# Bessel-function law of the Schottky envelope detector

## 1. Premises and conventions

A grounded source drives the anode of a diode. The cathode is the output node, at voltage $v_o(t)$. A load $R_L$ and a bypass capacitor $C$ connect this node to ground in parallel.

- **P1, source.** The source voltage is $V\cos\theta$, with $\theta=2\pi ft$ and constant peak value $V>0$. The source impedance is zero at all frequencies, dc included.
- **P2, diode.** The current from anode to cathode is
$$i=I_s\left[\exp\left(\frac{v_d}{nV_T}\right)-1\right],\qquad v_d=V\cos\theta-v_o,\qquad V_T=\frac{kT}{q}.$$
Here $q$ is the elementary charge and $k$ is Boltzmann's constant. The saturation current $I_s$, the ideality factor $n$ and the temperature $T$ do not depend on the drive. The diode has no series resistance, stored charge or breakdown.
- **P3, steady state.** The output is periodic with period $1/f$. Angle brackets denote the average over one period, and the dc output is $V_o=\langle v_o\rangle$.
- **P4, RF bypass.** The limit $C\to\infty$ is taken at fixed $f$, $R_L$ and $V$. Section 5 bounds the error at finite $C$.

By P2 the differential resistance of the diode at zero bias is $R_j=nV_T/I_s$. Define the reduced drive, output and loading:

$$x=\frac{V}{nV_T},\qquad y=\frac{V_o}{nV_T},\qquad r=\frac{R_j}{R_L}.$$

Then $V_o/(R_LI_s)=ry$.

## 2. Charge balance and ripple

Kirchhoff's current law at the output node reads

$$C\frac{dv_o}{dt}=i-\frac{v_o}{R_L}.\tag{1}$$

By P3 the left side averages to zero, so $\langle i\rangle=V_o/R_L$. Insert P2 and divide by $I_s$:

$$1+ry=\left\langle e^{x\cos\theta}\,e^{-v_o/(nV_T)}\right\rangle.\tag{2}$$

To take the second factor out of the average, bound the peak-to-peak ripple $\Delta$ of $v_o$.

1. At the maximum of $v_o$ its derivative vanishes, so (1) gives $i=v_o/R_L$.
2. If this maximum is positive, then $i>0$, hence $v_d>0$ and $v_o<V\cos\theta\le V$ at that instant. If it is not positive, it is below $V$ as well. Thus $v_o<V$ throughout the period.
3. P2 gives $i>-I_s$. With step 2, equation (1) gives $C\,dv_o/dt>-(I_s+V/R_L)$.
4. The fall from the maximum to the next minimum lasts less than $1/f$.

Steps 3 and 4 together give

$$\Delta<\Delta_b=\frac{I_s+V/R_L}{fC}.\tag{3}$$

Under P4, $\Delta\to0$ and $v_o(t)\to V_o$. Equation (2) becomes

$$(1+ry)\,e^{y}=\left\langle e^{x\cos\theta}\right\rangle.\tag{4}$$

## 3. The cycle average

The power series of $e^{x\cos\theta}$ converges uniformly in $\theta$, so it may be averaged term by term.

Write $\cos\theta=(e^{j\theta}+e^{-j\theta})/2$, with $j^2=-1$, and expand each power by the binomial theorem. Every nonzero harmonic averages to zero. Odd powers contain no constant term, and even powers give

$$\left\langle\cos^{2m}\theta\right\rangle=\frac{1}{4^m}\binom{2m}{m}=\frac{(2m)!}{4^m(m!)^2}.$$

The factor $(2m)!$ cancels against that of the exponential series:

$$\left\langle e^{x\cos\theta}\right\rangle=\sum_{m=0}^{\infty}\frac{(x/2)^{2m}}{(m!)^2}=I_0(x).\tag{5}$$

This series defines $I_0$, the modified Bessel function of the first kind and order zero. Equations (4) and (5) give $I_0(x)=(1+ry)e^y$. In circuit variables this is the **detector law**:

$$\boxed{\,I_0\!\left(\frac{V}{nV_T}\right)=\left(1+\frac{V_o}{R_LI_s}\right)\exp\left(\frac{V_o}{nV_T}\right)}\tag{6}$$

No expansion in the amplitude was truncated, so (6) holds for every $V$ under P1–P4.

## 4. Solution for the output

By (2), $1+ry>0$. Take the logarithm of (6):

$$F(y)\equiv y+\ln(1+ry)=\ln I_0(x),\qquad F'(y)=1+\frac{r}{1+ry}>1.\tag{7}$$

On $y>-1/r$ the function $F$ rises from $-\infty$ to $+\infty$, so each drive gives one solution.

From (5), $1<I_0(x)<e^x$ for $x>0$. Also $F(0)=0$, and $F(y)>y$ for $y>0$. Hence $0<y<\ln I_0(x)<x$, that is, $0<V_o<V$.

For a closed form put $u=y+1/r$. The law becomes $ue^u=e^{1/r}I_0(x)/r$. The right side is positive, so the principal branch $W$ of the Lambert function, defined by $W(z)e^{W(z)}=z$, inverts it:

$$y=W\!\left(\frac{e^{1/r}I_0(x)}{r}\right)-\frac1r.\tag{8}$$

Differentiating (7) at fixed $x$ gives

$$\frac{\partial y}{\partial r}=-\frac{y}{1+r+ry}<0.$$

The output therefore rises with $R_L$. Its two limits follow from (6):

- Open circuit, $r\to0$: $V_o\to nV_T\ln I_0(x)$.
- Short circuit, $r\to\infty$: $y\to0$, and the load current tends to $I_s[I_0(x)-1]$.

## 5. Error at finite capacitance

Drop P4 for this section. At each instant $|v_o-V_o|\le\Delta$. The weight $e^{x\cos\theta}$ in (2) is positive, so

$$1+ry=e^{-y}I_0(x)\,e^{\varepsilon},\qquad|\varepsilon|\le\frac{\Delta}{nV_T}.$$

Thus $F(y)=\ln I_0(x)+\varepsilon$. Since $F'>1$, the mean value theorem limits the shift of $y$ to $|\varepsilon|$. With (3), the dc output at finite $C$ differs from the solution of (6) by less than $\Delta_b$.

## 6. Square-law regime

Let $x\to0$ at fixed $r$. From (5), $I_0=1+x^2/4+x^4/64+O(x^6)$. Expand both sides of (7):

$$(1+r)\,y-\frac{r^2y^2}{2}+O(y^3)=\frac{x^2}{4}-\frac{x^4}{64}+O(x^6).$$

The right side is analytic in $x^2$ and $F'(0)\ne0$. By the implicit function theorem, $y=ax^2+bx^4+O(x^6)$. Match powers:

$$(1+r)\,a=\frac14,\qquad(1+r)\,b-\frac{r^2a^2}{2}=-\frac1{64}.$$

Solving for $a$ and $b$,

$$y=\frac{x^2}{4(1+r)}\left[1-\frac{x^2}{16}\left(1-\frac{2r^2}{(1+r)^2}\right)+O(x^4)\right].\tag{9}$$

The leading term is the square law:

$$V_o\simeq\gamma V^2,\qquad\gamma=\frac{1}{4nV_T}\,\frac{R_L}{R_L+R_j}.\tag{10}$$

To this order the detector is a dc source of voltage $V^2/(4nV_T)$ with internal resistance $R_j$.

The $x^2$ term in the bracket of (9) vanishes at $r=1+\sqrt2$. For smaller $r$ the output first departs below the square law, and for larger $r$ above it.

## 7. Linear regime

Let $x\to\infty$ at fixed $r$. The integrand of (5) is concentrated in $|\theta|\lesssim x^{-1/2}$. Laplace's method replaces $\cos\theta$ by $1-\theta^2/2$ and extends the limits to infinity. The next term, $x\theta^4/24$, gives a relative correction of order $1/x$:

$$I_0(x)=\frac{e^x}{2\pi}\int_{-\infty}^{\infty}e^{-x\theta^2/2}\,d\theta\;\bigl[1+O(1/x)\bigr]=\frac{e^x}{\sqrt{2\pi x}}\bigl[1+O(1/x)\bigr].$$

Insert this in (7):

$$y=x-\tfrac12\ln(2\pi x)-\ln(1+ry)+O(1/x).$$

Since $0<y<x$, it follows that $x-y=O(\ln x)$. Replacing $y$ by $x$ inside the logarithm then changes the right side by

$$\ln\frac{1+rx}{1+ry}<\frac{x-y}{y}=O\!\left(\frac{\ln x}{x}\right).$$

With an error of order $nV_T\ln x/x$,

$$V_o\simeq V-nV_T\left[\frac12\ln\frac{2\pi V}{nV_T}+\ln\left(1+\frac{V}{R_LI_s}\right)\right].\tag{11}$$

The offset $V-V_o$ grows logarithmically, so $V_o/V\to1$: the output follows the peak of the drive.

## 8. Crossover

Define the local exponent $s=d\ln V_o/d\ln V$. Differentiate (7), using $I_0'=I_1=\langle\cos\theta\,e^{x\cos\theta}\rangle$:

$$s=\frac{x}{y}\,\frac{I_1(x)}{I_0(x)}\,\frac{1+ry}{1+r+ry}.\tag{12}$$

- For $x\to0$, $I_1/I_0\simeq x/2$ and $y\simeq x^2/[4(1+r)]$, so $s\to2$.
- For $x\to\infty$, the weight concentrates at $\cos\theta=1$, so $I_1/I_0\to1$. With $y/x\to1$ this gives $s\to1$.

Equation (6) thus joins the square-law and linear regimes continuously.

## 9. Numerical illustration

Take a model of a low-barrier silicon diode at −40 °C, or $T=$ 233.15 K, with $R_L=$ 1 MΩ. Let its saturation current obey the thermionic-emission law

$$I_s=A\,A^*T^2\exp\left(-\frac{\Phi_B}{kT}\right).$$

The following parameters are assumed, and the results are those of the model:

- barrier height $\Phi_B=$ 0.35 eV;
- junction area $A=$ 10 µm²;
- Richardson constant $A^*=$ 100 A cm⁻² K⁻²;
- ideality factor $n=$ 1.05;
- frequency $f=$ 1 GHz and bypass capacitance $C=$ 1 nF.

These give $nV_T=$ 21.1 mV, $I_s=$ 14.8 nA, $R_j=$ 1.43 MΩ and $r=$ 1.43.

In the square-law regime the load receives the fraction $1/(1+r)=$ 0.412 of the open-circuit voltage. Equation (10) gives $\gamma=$ 4.88 V⁻¹.

The table lists the output from (8), the square law (10) and the exponent (12). The large-signal form (11) is evaluated for the three largest drives.

| $V$ (mV) | $x$ | $V_o$ from (8) (mV) | Eq. (10) (mV) | Eq. (11) (mV) | $s$ |
|---|---|---|---|---|---|
| 1 | 0.0474 | 0.00488 | 0.00488 | – | 2.00 |
| 10 | 0.474 | 0.486 | 0.488 | – | 1.99 |
| 30 | 1.42 | 4.24 | 4.39 | – | 1.93 |
| 100 | 4.74 | 38.0 | 48.8 | 21.0 | 1.67 |
| 300 | 14.2 | 197 | 439 | 188 | 1.34 |
| 1000 | 47.4 | 854 | 4880 | 851 | 1.13 |

Among these rows the largest ratio $\Delta_b/V_o$ is 0.32 %. By Section 5 this bounds the relative error that the finite capacitor causes in the outputs from (8).

Here $r<1+\sqrt2$, so the output first departs below the square law, as (9) requires. At $V=$ 10 mV it lies 0.43 % below (10).

At $V=$ 1000 mV the output is the fraction 0.854 of the peak, an offset of 146 mV. The large-signal form (11) lies 0.39 % below this output.

Compared with the square law (10) and the peak value $V$, the output from (8) follows the first up to about 30 mV and then bends toward the second, staying below both. The curves are drawn on logarithmic axes for $T=$ 233.15 K and $R_L=$ 1 MΩ, so that $r=$ 1.43. The points mark the large-signal form (11), which falls well short of the output at 100 mV but lies close to it at 300 mV and 1000 mV.

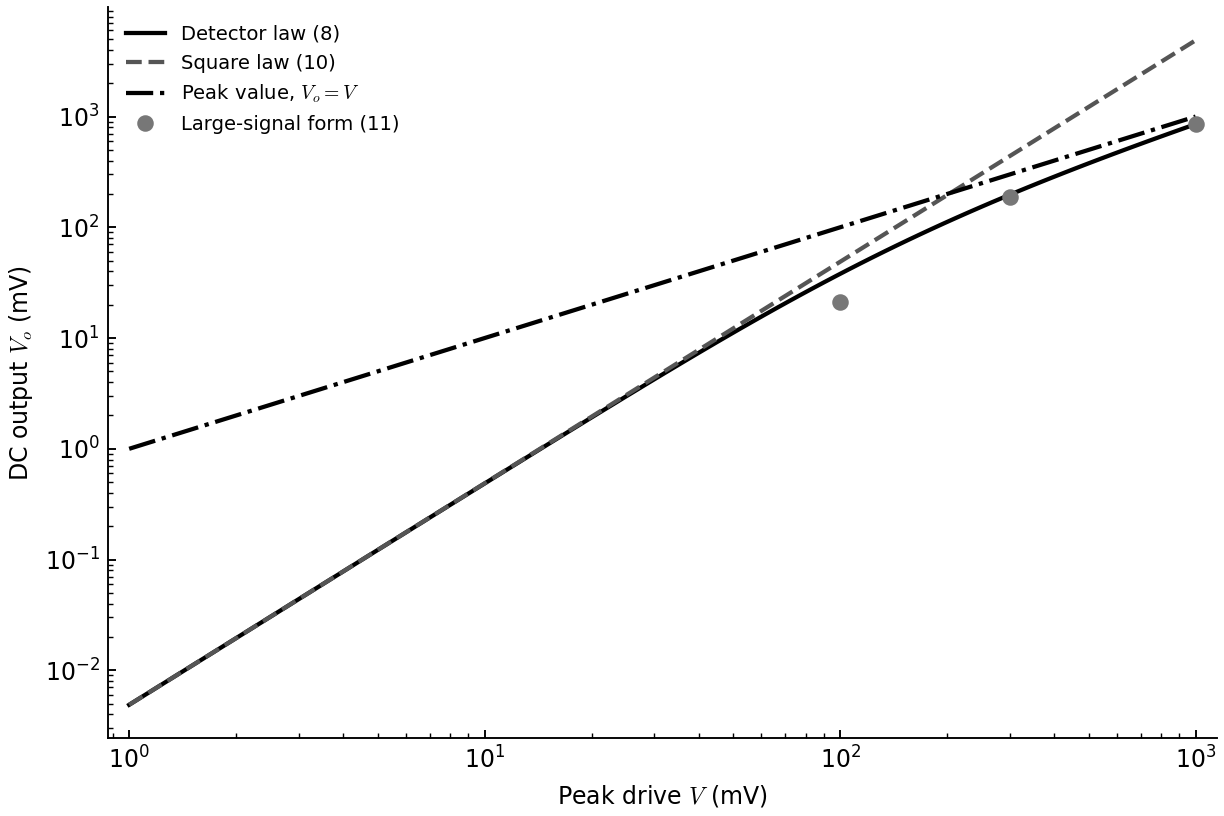

